# Which wave makes the steep rise?

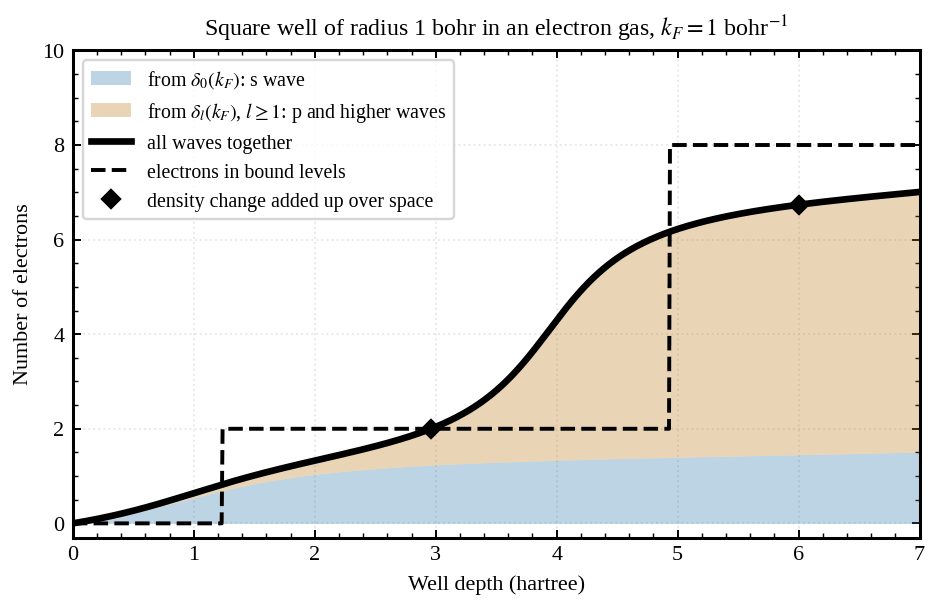

Independent electrons fill all states up to the Fermi energy, $k_F^2/2=0.5$ hartree, around a model well of fixed shape. The solid curve counts the electrons that the well gathers. The orange band lumps together every wave with $l\geq1$.

**Task.** Identify the angular momentum of the level that binds at each dashed step, and the wave behind the steep part of the solid curve. Then put two events in order as the well deepens: this wave gathers half a shell of electrons; its level becomes bound.

**Line of reasoning**

1. **Dashed steps.** A level of angular momentum $l$ holds $2(2l+1)$ electrons: 2 for s, 6 for p, 10 for d. The heights of the two jumps therefore name the levels: first s, then p.

2. **Orange band.** At a depth of 4 hartree, its thickness is half the height of the second jump and growing steeply: a state is passing through the Fermi energy. Further deepening soon pulls such a state down by 0.5 hartree, and it binds. The only jump beyond 4 hartree is the p one, so the wave is p. Each wave contributes $2(2l+1)\,\delta_l/\pi$ electrons, where $\delta_l$ is its phase shift at the Fermi energy. Half a p shell means $\delta_1\approx\pi/2$: a p resonance. The centrifugal barrier holds this state together although its energy is positive.

3. **Horizontal distance.** The second jump lies about 0.9 hartree to the right of that point. So the half shell gathers first, and binding follows. Over this distance the p state sinks from about 0.5 hartree to zero, a little over half the added depth, because part of its wave lies outside the well and does not feel the deepening.

4. **Solid curve at the second jump.** It passes through smoothly. Binding transfers six electrons from the continuum's account to that of the bound levels, and the total does not notice.

**Answer.** s, p; the steep rise is p; gathering comes before binding. What fills the p shell here is the state's passage through the Fermi energy, not through zero.